\section*{Vanishing of odd orders: a cubic term in a model of the N$_2$ vibration}

\subsection*{Problem}

A model of the stretching vibration of N$_2$ consists of two atoms, each of mass $M=14$ amu, with reduced mass $\mu=M/2$. The displacement $x$ of the bond length is positive for stretching, $p$ is its conjugate momentum, and
\begin{equation}
H(\lambda)=H_0+\lambda V,\qquad H_0=\frac{p^2}{2\mu}+\frac12kx^2,\qquad V=cx^3 ,
\end{equation}
with $\lambda$ real and dimensionless. The force constant $k=2300$ N/m and the cubic coefficient $c=-200$ eV/\AA$^3$ are assumed, so all numerical results belong to the model. Define
\begin{equation}
\omega=\sqrt{\frac{k}{\mu}},\qquad \Delta=\hbar\omega,\qquad \ell=\sqrt{\frac{\hbar}{2\mu\omega}},\qquad g=c\,\ell^3 .
\label{eq:scales}
\end{equation}
Then $x=\ell(a+a^\dagger)$. The eigenstates $|j\rangle$ of $H_0$ have energies $(j+\frac12)\Delta$, and their phases are fixed by $a|j\rangle=\sqrt{j}\,|j-1\rangle$. The potential on the whole line is unbounded below for $\lambda\neq0$, and the model is defined as a finite matrix: the elements of $H(\lambda)$ are evaluated between oscillator states, and the block of the lowest $d$ states is kept.

\begin{enumerate}
\item[(a)] Let a unitary or antiunitary operator $U$ commute with $H_0$ and reverse the sign of $V$. Derive the consequences for the perturbation series of a non-degenerate level in a space of finite dimension.
\item[(b)] Construct the smallest model of the vibration that has this symmetry with $V\neq0$.
\item[(c)] Solve it in closed form and expand the solution in $\lambda$.
\item[(d)] Recover the coefficients from the Rayleigh--Schr\"odinger recursion and compare them with (a).
\item[(e)] Evaluate the energy, the mixing and the mean displacement for $\lambda=\pm1$ and $\pm5$.
\item[(f)] Show what happens when the symmetry or the non-degeneracy is removed.
\item[(g)] Determine which conclusions survive the enlargement to $d=4$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The general statement}

The premises are that $H_0$ and $V$ are Hermitian operators on a space of finite dimension, that $\lambda$ is real, that $E^{(0)}$ is a non-degenerate eigenvalue of $H_0$ with normalised eigenvector $|\psi^{(0)}\rangle$, and that
\begin{equation}
UH_0U^{-1}=H_0,\qquad UVU^{-1}=-V .
\label{eq:sym}
\end{equation}
By the implicit function theorem, a simple root of the characteristic polynomial depends analytically on $\lambda$. For small $|\lambda|$ there is therefore a single eigenvalue $E(\lambda)$ near $E^{(0)}$, and it is non-degenerate. Its eigenvector is analytic when fixed by intermediate normalisation:
\begin{equation}
E(\lambda)=\sum_{n\ge0}\lambda^nE^{(n)},\qquad
|\psi(\lambda)\rangle=\sum_{n\ge0}\lambda^n|\psi^{(n)}\rangle,\qquad
\langle\psi^{(0)}|\psi(\lambda)\rangle=1 .
\label{eq:series}
\end{equation}

Real numbers commute with both kinds of $U$. Since $\lambda$ and $E(\lambda)$ are real, Eq.~\eqref{eq:sym} gives $UH(\lambda)U^{-1}=H(-\lambda)$ and
\begin{equation}
H(-\lambda)\,U|\psi(\lambda)\rangle=E(\lambda)\,U|\psi(\lambda)\rangle .
\end{equation}
Thus $E(\lambda)$ is an eigenvalue of $H(-\lambda)$ near $E^{(0)}$. There is a single such eigenvalue, namely $E(-\lambda)$, so
\begin{equation}
E(\lambda)=E(-\lambda),\qquad E^{(1)}=E^{(3)}=E^{(5)}=\dots=0 .
\label{eq:even}
\end{equation}

Non-degeneracy also requires $U|\psi(\lambda)\rangle=u(\lambda)|\psi(-\lambda)\rangle$ with some number $u(\lambda)$. At $\lambda=0$ this reads $U|\psi^{(0)}\rangle=u|\psi^{(0)}\rangle$, where $u=u(0)$ has modulus one. A unitary operator preserves a scalar product, and an antiunitary one conjugates it. The product in Eq.~\eqref{eq:series} is real, so in both cases
\begin{equation}
1=\langle U\psi^{(0)}|U\psi(\lambda)\rangle=u^*u(\lambda),
\end{equation}
and $u(\lambda)=u$. Comparison of equal powers of $\lambda$ now gives
\begin{equation}
U|\psi^{(n)}\rangle=(-1)^n\,u\,|\psi^{(n)}\rangle .
\label{eq:parity}
\end{equation}
The correction of order $n$ has $U$-parity $(-1)^n$ relative to the unperturbed state. Because $U$ preserves norms, the norm of $|\psi(\lambda)\rangle$ is even in $\lambda$. Equation~\eqref{eq:parity} therefore remains true for the expansion of the state divided by its norm.

\subsubsection*{(b) The smallest model}

In one dimension $V$ is a real number, which $U$ leaves unchanged, and Eq.~\eqref{eq:sym} forces $V=0$. At least two states are needed.

Normal ordering with $[a,a^\dagger]=1$ gives
\begin{equation}
(a+a^\dagger)^3=a^{\dagger3}+3a^{\dagger2}a+3a^\dagger a^2+a^3+3(a^\dagger+a).
\end{equation}
The non-zero elements of $V$ are consequently
\begin{equation}
\langle j+1|V|j\rangle=3g\,(j+1)^{3/2},\qquad
\langle j+3|V|j\rangle=g\sqrt{(j+1)(j+2)(j+3)},
\label{eq:elements}
\end{equation}
and their transposes. The reflection $x\to-x$ acts as $\Pi|j\rangle=(-1)^j|j\rangle$ and commutes with $H_0$. Every element in Eq.~\eqref{eq:elements} joins an even state to an odd one, so $\Pi V\Pi^{-1}=-V$ for every $d$.

For $d=2$, in the basis $|0\rangle,|1\rangle$ and with $E^{(0)}=\Delta/2$ and $v=3g$,
\begin{equation}
H(\lambda)=E^{(0)}\mathbf{1}+\begin{pmatrix}0&\lambda v\\ \lambda v&\Delta\end{pmatrix},\qquad
\Pi=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\label{eq:model}
\end{equation}
Conjugation with $\Pi$ reverses the off-diagonal elements and leaves the diagonal unchanged. Both levels of $H_0$ are non-degenerate because $\Delta>0$. The premises of (a) hold with $U=\Pi$, with $u=+1$ for the lower level and $u=-1$ for the upper one.

\subsubsection*{(c) Closed form}

Introduce the dimensionless quantities
\begin{equation}
r=\frac{v}{\Delta},\qquad z=\lambda r,\qquad s=\sqrt{1+4z^2},\qquad \epsilon=\frac{E-E^{(0)}}{\Delta}.
\end{equation}
For a vector $|0\rangle+t|1\rangle$ the two rows of the eigenvalue equation are
\begin{equation}
zt=\epsilon,\qquad z+t=\epsilon t .
\end{equation}
Multiplying the second by $z$ and using the first gives $\epsilon^2-\epsilon-z^2=0$, with roots $(1\mp s)/2$. The lower level, which tends to $E^{(0)}$ as $\lambda\to0$, is
\begin{equation}
E(\lambda)=E^{(0)}+\frac{\Delta}{2}(1-s),\qquad
|\psi(\lambda)\rangle=|0\rangle+t|1\rangle,\qquad t=-\frac{2z}{1+s}.
\label{eq:lower}
\end{equation}
The upper level, with the orthogonal eigenvector, is
\begin{equation}
E_+(\lambda)=E^{(0)}+\frac{\Delta}{2}(1+s),\qquad
|\psi_+(\lambda)\rangle=|1\rangle-t|0\rangle .
\label{eq:upper}
\end{equation}
Since $s$ is even in $\lambda$, both energies are even and $t$ is odd, for all real $\lambda$.

The binomial series of the square root gives, for the lower level,
\begin{equation}
\epsilon=\sum_{m\ge1}\frac{(-1)^m}{m}\binom{2m-2}{m-1}z^{2m}=-z^2+z^4-2z^6+5z^8-\dots,
\label{eq:eps}
\end{equation}
and $t=\epsilon/z$ gives
\begin{equation}
t=-z+z^3-2z^5+\dots
\label{eq:t}
\end{equation}
The singularities nearest to the origin are the branch points of $s$ at $z=\pm i/2$. Both series therefore have the radius of convergence
\begin{equation}
\lambda_c=\frac{\Delta}{2|v|}.
\label{eq:radius}
\end{equation}

The mean displacement follows from $\langle0|x|1\rangle=\ell$, from the vanishing diagonal elements of $x$, and from $1+t^2=2s/(1+s)$:
\begin{equation}
\langle x\rangle=\frac{2\ell t}{1+t^2}=-\frac{2\ell z}{s}=-\frac{3c\,\ell^2}{k}\,\lambda+O(\lambda^3).
\label{eq:mean}
\end{equation}
The last step uses $\Delta=2k\ell^2$. The mean displacement is odd in $\lambda$ and changes in first order, whereas the energy first changes in second order.

\subsubsection*{(d) Recursion and comparison with the general statement}

Inserting Eq.~\eqref{eq:series} into the eigenvalue equation and collecting powers of $\lambda$ gives, for $n\ge1$,
\begin{align}
(H_0-E^{(0)})|\psi^{(n)}\rangle&=-V|\psi^{(n-1)}\rangle+\sum_{m=1}^{n}E^{(m)}|\psi^{(n-m)}\rangle,
\label{eq:rs}\\
E^{(n)}&=\langle\psi^{(0)}|V|\psi^{(n-1)}\rangle .
\label{eq:rsE}
\end{align}
For the lower level, intermediate normalisation makes each correction orthogonal to $|0\rangle$, so $|\psi^{(n)}\rangle=t_n|1\rangle$ for $n\ge1$. Equation~\eqref{eq:rsE} gives $E^{(1)}=0$ and $E^{(n)}=v\,t_{n-1}$ for $n\ge2$. Projection of Eq.~\eqref{eq:rs} on $\langle1|$ then yields
\begin{equation}
t_1=-r,\qquad t_2=0,\qquad t_n=r\sum_{m=1}^{n-2}t_m\,t_{n-1-m}\quad(n\ge3).
\end{equation}
For even $n$ the two indices in each product add up to the odd number $n-1$, so one of them is even and smaller than $n$. By induction from $t_2=0$, every $t_n$ of even index vanishes, and with it every $E^{(n+1)}$ of odd order. The first odd coefficients after $t_1$ are $t_3=rt_1^2=r^3$ and $t_5=2rt_1t_3=-2r^5$. Hence
\begin{equation}
E^{(2)}=-\frac{v^2}{\Delta},\qquad E^{(4)}=\frac{v^4}{\Delta^3},\qquad E^{(6)}=-\frac{2v^6}{\Delta^5},
\label{eq:coeffs}
\end{equation}
in agreement with Eqs.~\eqref{eq:eps} and \eqref{eq:t}. The absence of odd orders is the statement of Eq.~\eqref{eq:even}.

The corrections of odd order are multiples of $|1\rangle$ and have $\Pi=-1$, as Eq.~\eqref{eq:parity} demands. Those of even order $n\ge2$ must be both even and orthogonal to $|0\rangle$, and in this two-state space such a vector is zero. Non-zero even orders appear in the state of unit norm,
\begin{equation}
\frac{|0\rangle+t|1\rangle}{\sqrt{1+t^2}}
=\Bigl(1-\frac12z^2+\frac{11}{8}z^4-\dots\Bigr)|0\rangle+\Bigl(-z+\frac32z^3-\dots\Bigr)|1\rangle ,
\end{equation}
where even powers accompany the even state and odd powers the odd state.

For the upper level, Eq.~\eqref{eq:upper} shows that the corrections of odd order are multiples of $|0\rangle$. They have $\Pi=+1$, which equals $(-1)^nu$ with $u=-1$. The parity in Eq.~\eqref{eq:parity} is thus counted from that of the unperturbed state.

The model also has an antiunitary symmetry. Let $K$ conjugate the components in the basis $|0\rangle,|1\rangle$. The matrices of $H_0$ and $V$ are real, so $\Theta=\Pi K$ satisfies Eq.~\eqref{eq:sym}. With the choice $|\psi^{(0)}\rangle=e^{i\varphi}|0\rangle$ for a constant real $\varphi$, the lower state is $|\psi(\lambda)\rangle=e^{i\varphi}(|0\rangle+t|1\rangle)$, and
\begin{equation}
\Theta|\psi(\lambda)\rangle=e^{-i\varphi}\bigl(|0\rangle-t|1\rangle\bigr)=e^{-2i\varphi}|\psi(-\lambda)\rangle .
\end{equation}
Here $u=e^{-2i\varphi}$ depends on the phase of the unperturbed state, while the relative sign $(-1)^n$ does not.

\subsubsection*{(e) Numbers}

Equation~\eqref{eq:scales} gives $\Delta=292.8$ meV, $\ell=3.193$ pm and $g=-6.513$ meV. The coupling is $v=-19.54$ meV, so $r=-0.06674$. The coefficients in Eq.~\eqref{eq:coeffs} are
\begin{align}
E^{(2)}&=-1.3039845\ \text{meV},\\
E^{(4)}&=0.0058075\ \text{meV},\\
E^{(6)}&=-0.0000517\ \text{meV}.
\end{align}
Equation~\eqref{eq:radius} gives $\lambda_c=7.49$, so all four values of $\lambda$ lie inside the circle of convergence. The table lists the closed forms of Eqs.~\eqref{eq:lower} and \eqref{eq:mean}, together with the partial sums $S_2=\lambda^2E^{(2)}$ and $S_6=S_2+\lambda^4E^{(4)}+\lambda^6E^{(6)}$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$\lambda$ & $E-E^{(0)}$ (meV) & $S_2$ (meV) & $S_6$ (meV) & $t$ & $\langle x\rangle$ (pm)\\
\hline
$-5$ & $-29.606$ & $-32.600$ & $-29.778$ & $-0.3030$ & $-1.773$\\
$-1$ & $-1.29823$ & $-1.30398$ & $-1.29823$ & $-0.0664$ & $-0.422$\\
$1$ & $-1.29823$ & $-1.30398$ & $-1.29823$ & $0.0664$ & $0.422$\\
$5$ & $-29.606$ & $-32.600$ & $-29.778$ & $0.3030$ & $1.773$\\
\hline
\end{tabular}
\end{center}

Reversing $\lambda$ leaves the energy unchanged and reverses $t$ and $\langle x\rangle$. With the assumed negative $c$, the model bond lengthens for $\lambda>0$. The two energy levels depend on $(\lambda c)^2$ and cannot determine the sign of the cubic term; the mean displacement does determine it.

\subsubsection*{(f) Removing a premise}

\emph{Symmetry.} Replace the perturbation by
\begin{equation}
V_w=\begin{pmatrix}0&v\\v&w\end{pmatrix}
\end{equation}
with real $w\neq0$. A unitary or antiunitary transformation preserves the eigenvalues of a Hermitian matrix and hence its trace. Since $V_w$ has trace $w$ and $-V_w$ has trace $-w$, no $U$ reverses its sign. The new term replaces $\Delta$ by $\Delta+\lambda w$ in the matrix of Eq.~\eqref{eq:model}, so the lower eigenvalue is
\begin{align}
E_w(\lambda)-E^{(0)}&=\frac{\Delta+\lambda w}{2}-\sqrt{\frac{(\Delta+\lambda w)^2}{4}+\lambda^2v^2}\nonumber\\
&=-\frac{v^2}{\Delta}\lambda^2+\frac{v^2w}{\Delta^2}\lambda^3+O(\lambda^4).
\end{align}
The first order still vanishes, but the third does not. A vanishing expectation value of the perturbation is therefore insufficient for Eq.~\eqref{eq:even}. For an assumed $w=20$ meV the shift is $-1.2159$ meV at $\lambda=1$ and $-1.3925$ meV at $\lambda=-1$. The difference is $0.1766$ meV, and the third-order term contributes $2v^2w/\Delta^2=0.1781$ meV to it.

The shift of the lower level is mirror-symmetric about $\lambda=0$ for the perturbation $V$, whereas for $V_w$ it is larger in magnitude at negative $\lambda$ than at positive $\lambda$. The figure shows both closed forms for $\Delta=292.8$ meV, $v=-19.54$ meV and $w=20$ meV, together with the partial sums $S_2$ and $S_6$ of the symmetric model. Both sums are even, and $S_6$ follows the closed form further than $S_2$, but it too departs as $|\lambda|$ approaches and passes $\lambda_c=7.49$.

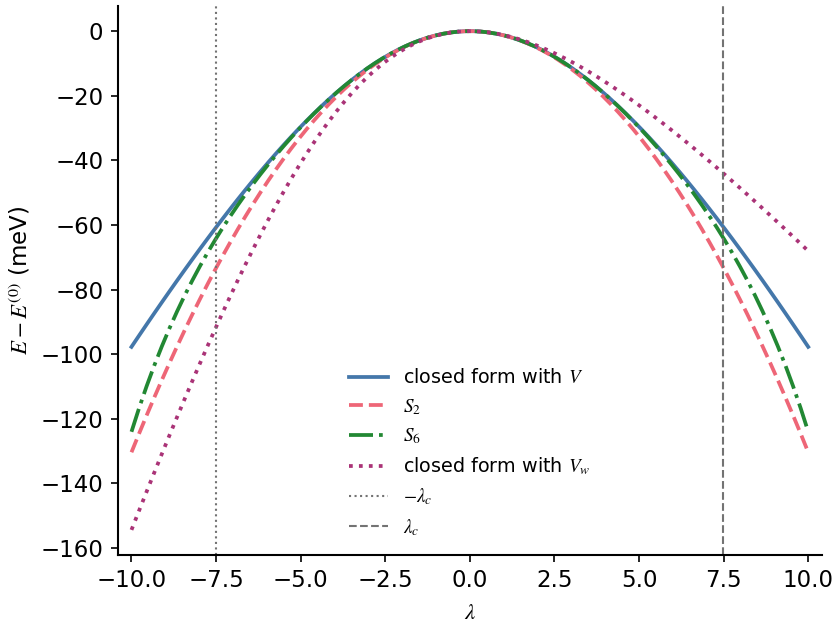

\emph{Non-degeneracy.} Set the level spacing in Eq.~\eqref{eq:model} to zero while holding $v$ and $E^{(0)}$ fixed. Equation~\eqref{eq:sym} still holds, but the analytic branches are now
\begin{equation}
E=E^{(0)}\pm\lambda v,\qquad |\psi\rangle=\frac{|0\rangle\pm|1\rangle}{\sqrt2}.
\end{equation}
Each has a first-order term. The operator $\Pi$ exchanges the two eigenvectors, so $\lambda\to-\lambda$ exchanges the branches and leaves the spectrum as a set unchanged. The step of (a) that identified $E(\lambda)$ with $E(-\lambda)$ is lost, because two eigenvalues now tend to $E^{(0)}$.

\subsubsection*{(g) Four states}

With $\gamma=\lambda g/\Delta$, Eq.~\eqref{eq:elements} gives for $d=4$
\begin{equation}
\frac{H(\lambda)-E^{(0)}\mathbf{1}}{\Delta}=
\begin{pmatrix}
0&3\gamma&0&\sqrt6\,\gamma\\
3\gamma&1&6\sqrt2\,\gamma&0\\
0&6\sqrt2\,\gamma&2&9\sqrt3\,\gamma\\
\sqrt6\,\gamma&0&9\sqrt3\,\gamma&3
\end{pmatrix}.
\end{equation}
Expansion of the secular determinant gives
\begin{equation}
\epsilon(\epsilon-1)(\epsilon-2)(\epsilon-3)-6\gamma^2\,(55\epsilon^2-87\epsilon+11)+3\,(15\gamma^2)^2=0 .
\label{eq:quartic}
\end{equation}
This equation contains $\gamma$ through $\gamma^2$, so each root that starts from a simple root at $\gamma=0$ is even in $\lambda$. For the lowest level, Eq.~\eqref{eq:rs} gives
\begin{equation}
|\psi^{(1)}\rangle=-\frac{g}{\Delta}\Bigl(3|1\rangle+\frac{\sqrt6}{3}|3\rangle\Bigr),\qquad
|\psi^{(2)}\rangle=\frac{27\sqrt2}{2}\,\frac{g^2}{\Delta^2}\,|2\rangle .
\end{equation}
The first correction is odd, and the second is now a non-zero even vector, as Eq.~\eqref{eq:parity} allows. Equation~\eqref{eq:rsE} and $\langle0|V|2\rangle=0$ then give
\begin{equation}
E^{(2)}=-\frac{g^2}{\Delta}\Bigl(9+\frac63\Bigr)=-\frac{11g^2}{\Delta},\qquad E^{(3)}=0 .
\end{equation}
Numerically $E^{(2)}=-1.594$ meV, and the lowest root of Eq.~\eqref{eq:quartic} corresponds to a shift of $-1.640$ meV at both $\lambda=1$ and $\lambda=-1$.

The vector $V|0\rangle$ lies in the span of $|1\rangle$ and $|3\rangle$, so this second-order coefficient is the same for every $d\ge4$. The two-state value $-9g^2/\Delta$ is $9/11$ of it. The even coefficients thus depend on the number of states kept. The vanishing of the odd coefficients and the alternating parity of the state corrections hold for every finite $d\ge2$, because each such model has non-degenerate unperturbed levels and satisfies Eq.~\eqref{eq:sym} with $U=\Pi$.